Reaction-sheet enhancement of vaporisation

A condensed source gives off vapour M through a stagnant gas layer, while O2 diffuses in from the other side. If the two gases react within the layer, the vapour is consumed before it has crossed the full layer, and the source loses material faster. This tutorial derives the flux and the place of reaction, then applies both to zinc vapour that forms ZnO.

1. Conventions

The coordinate z runs from the source surface at z = 0 to the outer edge of the layer at z = L. Fluxes are molar, per unit area, and positive towards increasing z. N_M(z) and N_O2(z) denote the fluxes of M and O2, so oxygen moving towards the source has a negative N_O2. The loss rate of the source is J_M = N_M(0).

The number r is the moles of M consumed per mole of O2. For 2 Zn + O2 → 2 ZnO, r = 2.

2. Premises

(a) The state is steady and one-dimensional, and the layer has a uniform temperature T.

(b) M and O2 are ideal gases, dilute in an inert carrier. Each follows Fick's law with a constant diffusivity, D_M or D_O2, and bulk flow contributes nothing to the fluxes.

(c) The pressure of M at the source surface is held at p_M,s > 0. The pressure of O2 at the outer edge is held at p_O2,b > 0.

(d) The reaction is irreversible and so fast that M and O2 do not coexist: p_M(z) p_O2(z) = 0 at every z.

(e) The product is condensed. It neither takes up M or O2 elsewhere in the layer nor obstructs diffusion or the source surface.

Premise (d) does not say where the reaction takes place. That it is confined to one plane will follow from the balances.

3. Balances that hold whatever the reaction rate

With the concentration p/(RT) of an ideal gas, Fick's law reads

N_M = −(D_M/RT) dp_M/dz
N_O2 = −(D_O2/RT) dp_O2/dz

Take a slab between z₁ and z₂, and let W be the moles of O2 consumed in it per unit area and time. In the steady state the slab's content does not change, so

N_M(z₂) − N_M(z₁) = −r W
N_O2(z₂) − N_O2(z₁) = −W

Multiply the second line by r and subtract it from the first. The reaction term cancels:

N_M(z₂) − r N_O2(z₂) = N_M(z₁) − r N_O2(z₁)

The slab was arbitrary, so N_M − r N_O2 has one value throughout the layer. Call it C. The argument also covers a slab that contains a plane with a finite reaction rate per unit area. Each flux may jump at such a plane, but the combination does not.

Now define

Z(z) = D_M p_M(z) − r D_O2 p_O2(z)

Fick's law gives dZ/dz = −RT (N_M − r N_O2) = −RT C. The pressures are continuous, so Z is continuous too, and with a constant slope it is a straight line.

4. End values of the line

At z = 0 the pressure of M is p_M,s > 0. Premise (d) then requires p_O2(0) = 0, and

Z(0) = D_M p_M,s

At z = L the pressure of O2 is p_O2,b > 0. Premise (d) then requires p_M(L) = 0, and

Z(L) = −r D_O2 p_O2,b

The slope of the line is [Z(L) − Z(0)]/L. Setting it equal to −RT C gives

C = (D_M p_M,s + r D_O2 p_O2,b)/(RTL)

5. Why the reaction is confined to a sheet

Z falls linearly from a positive to a negative value, so it vanishes at one plane, z = z_f. From Z(z) = D_M p_M,s − RT C z,

z_f = D_M p_M,s/(RT C)

Between the source and this plane Z > 0. There D_M p_M = Z + r D_O2 p_O2 is positive, so M is present and premise (d) excludes O2. Hence

p_M(z) = Z(z)/D_M = p_M,s (1 − z/z_f), p_O2(z) = 0 for 0 ≤ z < z_f

Beyond the plane Z < 0. There r D_O2 p_O2 = D_M p_M − Z is positive, so O2 is present and M is excluded. Hence

p_M(z) = 0, p_O2(z) = −Z(z)/(r D_O2) = p_O2,b (z − z_f)/(L − z_f) for z_f < z ≤ L

At z_f itself Z = 0 means D_M p_M = r D_O2 p_O2. Since one of the two pressures must be zero, both are.

On each side the profile of the gas present is linear, so its flux is constant and no reaction occurs there. At z_f the flux N_M drops from C to 0, and N_O2 changes from 0 to −C/r. The whole reaction therefore takes place in the plane z_f, at a rate of C/r moles of O2 per unit area and time. This plane is the reaction sheet.

6. Flux and sheet position

No oxygen flux reaches the source, so N_O2(0) = 0 and J_M = N_M(0) = C. The results are

J_M = (D_M p_M,s + r D_O2 p_O2,b)/(RTL)

z_f/L = D_M p_M,s/(D_M p_M,s + r D_O2 p_O2,b)

The same position follows from matching the two supplies at the sheet. Vapour arrives at the rate D_M p_M,s/(RT z_f), and oxygen arrives at the rate D_O2 p_O2,b/[RT (L − z_f)]. Stoichiometry requires the first to be r times the second:

D_M p_M,s/z_f = r D_O2 p_O2,b/(L − z_f)

Cross-multiplication gives D_M p_M,s (L − z_f) = r D_O2 p_O2,b z_f, and solving for z_f returns the expression above.

7. What oxygen adds

For comparison, take the same layer without oxygen, with the vapour swept away at the outer edge so that p_M(L) = 0. Its profile is a straight line across the full layer, and the flux is

J_0 = D_M p_M,s/(RTL)

The enhancement factor is

J_M/J_0 = 1 + r D_O2 p_O2,b/(D_M p_M,s) = L/z_f

The pressure at the source surface is the same in both cases. The gain comes from the shorter path: M falls from p_M,s to zero over z_f instead of over L.

The added flux is J_M − J_0 = r D_O2 p_O2,b/(RTL). It contains neither D_M nor p_M,s. At fixed L, T and diffusivities, a plot of J_M against p_O2,b is thus a straight line with intercept J_0 and slope r D_O2/(RTL).

The sheet position also tells how sensitive the flux is to each pressure. Differentiating ln J_M with the other quantities fixed gives

∂ ln J_M/∂ ln p_M,s = z_f/L
∂ ln J_M/∂ ln p_O2,b = 1 − z_f/L

With the sheet near the source, the flux responds mainly to the oxygen pressure. With the sheet near the outer edge, it responds mainly to the vapour pressure.

8. Time spent by the vapour before it reacts

The vapour held in the layer per unit area is the integral of p_M/(RT) from 0 to z_f. The profile is a triangle, so this amount is p_M,s z_f/(2RT). Dividing it by the throughput J_M = D_M p_M,s/(RT z_f) gives the mean residence time in the steady state:

τ = z_f²/(2 D_M)

Since z_f = L J_0/J_M, raising the flux by a factor through p_O2,b alone, with p_M,s, L, T and the diffusivities fixed, shortens τ by the square of that factor.

9. The limit set by the source surface

So far p_M,s was prescribed. Suppose now that the source has an equilibrium vapour pressure p_eq and that the actual pressure p_M,s adjusts itself. Two further premises are needed: every M atom that strikes the source condenses, and the atoms striking it have a Maxwell velocity distribution at temperature T.

For atoms of mass m and number density n = p/(kT), the number striking unit area per unit time is

n √(m/(2πkT)) ∫₀^∞ v exp(−mv²/(2kT)) dv = p/√(2πmkT)

In moles, with the molar mass M_M, this is k_s p, where

k_s = 1/√(2π M_M RT)

At equilibrium, emission balances condensation, so the source emits k_s p_eq. With the emission unchanged away from equilibrium, the net loss is

J_M = k_s (p_eq − p_M,s)

Insert p_M,s = p_eq − J_M/k_s into the flux formula of section 6:

RTL J_M = D_M p_eq − D_M J_M/k_s + r D_O2 p_O2,b

Collecting the terms in J_M gives

J_M = (D_M p_eq + r D_O2 p_O2,b)/(RTL + D_M/k_s)

The sheet lies inside the layer as long as p_M,s > 0, which means J_M < k_s p_eq. Multiplying this inequality by RTL + D_M/k_s turns it into

D_M p_eq + r D_O2 p_O2,b < k_s p_eq RTL + D_M p_eq

The terms D_M p_eq cancel, leaving p_O2,b < p*, with

p* = k_s p_eq RTL/(r D_O2)

As p_O2,b rises to p*, the sheet moves onto the source surface and the flux rises to k_s p_eq. The solution with a sheet inside the layer ends there.

10. Numerical illustration: zinc vapour and oxygen at 800 K

Consider condensed zinc under a stagnant layer of argon carrier gas, with total pressure 100 kPa, L = 5 mm and p_O2,b = 1000 Pa. The model uses an assumed equilibrium zinc pressure of 300 Pa and assumed diffusivities D_M = 0.8 cm²/s for zinc and D_O2 = 1.1 cm²/s for oxygen. All fluxes, positions and times below are therefore results of this model.

First set p_M,s equal to the equilibrium pressure. The two terms of the numerator are

D_M p_M,s = 0.0240 Pa m²/s
r D_O2 p_O2,b = 0.220 Pa m²/s

Dividing their sum by RTL gives

J_M = 0.00734 mol/(m² s)

Without oxygen the flux would be J_0 = 7.22 × 10⁻⁴ mol/(m² s). The enhancement factor is 10.2.

The sheet lies at z_f/L = 0.0984, or z_f = 0.492 mm from the zinc. A separate calculation of the oxygen flux over the remaining distance gives D_O2 p_O2,b/[RT (L − z_f)] = 0.00367 mol/(m² s), which is half of J_M, as r = 2 requires. The mean residence time of the zinc vapour is τ = 1.51 ms.

The step in section 5 from the straight line Z(z) to separate pressure profiles is plotted here for p_M,s = 300 Pa, p_O2,b = 1000 Pa, L = 5 mm and the diffusivities above, together with the zinc profile of section 7 without oxygen. The zinc and oxygen pressures both reach zero at the sheet, and neither gas extends beyond it. From the same surface pressure, zinc falls to zero over z_f with oxygen and over the full L without it, which is the shorter path behind the enhancement.

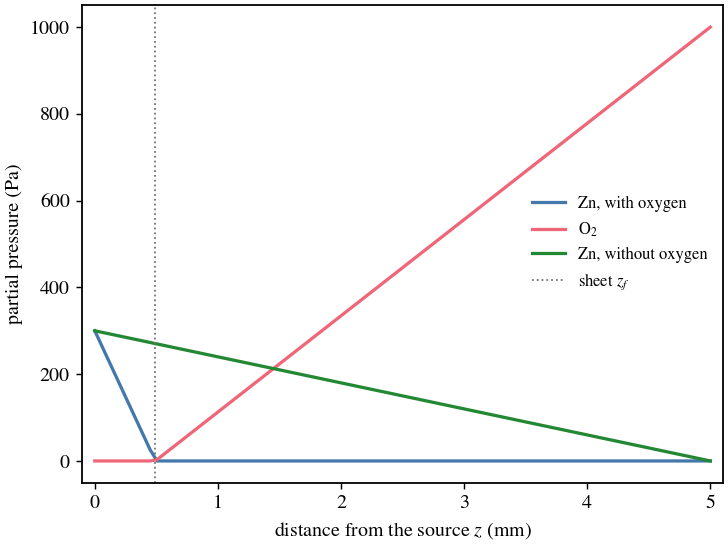

The sensitivities follow from the same position. To first order, a 1 percent change in the zinc pressure changes the flux by 0.0984 percent, while a 1 percent change in the oxygen pressure changes it by 0.902 percent.

Now test the prescribed surface pressure with section 9. For an atomic mass of 65.38 amu, the emission from the zinc is k_s p_eq = 5.74 mol/(m² s). Including the surface step lowers J_M by the fraction 1.26 × 10⁻⁴. The limiting oxygen pressure is p* = 868 kPa. This exceeds the total pressure, so no oxygen partial pressure available to this model brings the sheet onto the zinc.

The flux also fixes the amount of oxide. Each zinc atom yields one ZnO formula unit, and the hexagonal wurtzite cell, of volume (√3/2)a²c, holds two. With the compiled room-temperature lattice constants a = 3.25 Å and c = 5.207 Å (arXiv:1206.3780), the volume per formula unit is 23.8 Å³. Multiplying by J_M and the Avogadro constant gives the oxide volume formed per unit source area and time, expressed as a dense-layer thickness at room-temperature density: 105 nm/s. By the model's premises this oxide forms at the sheet, 0.492 mm above the zinc.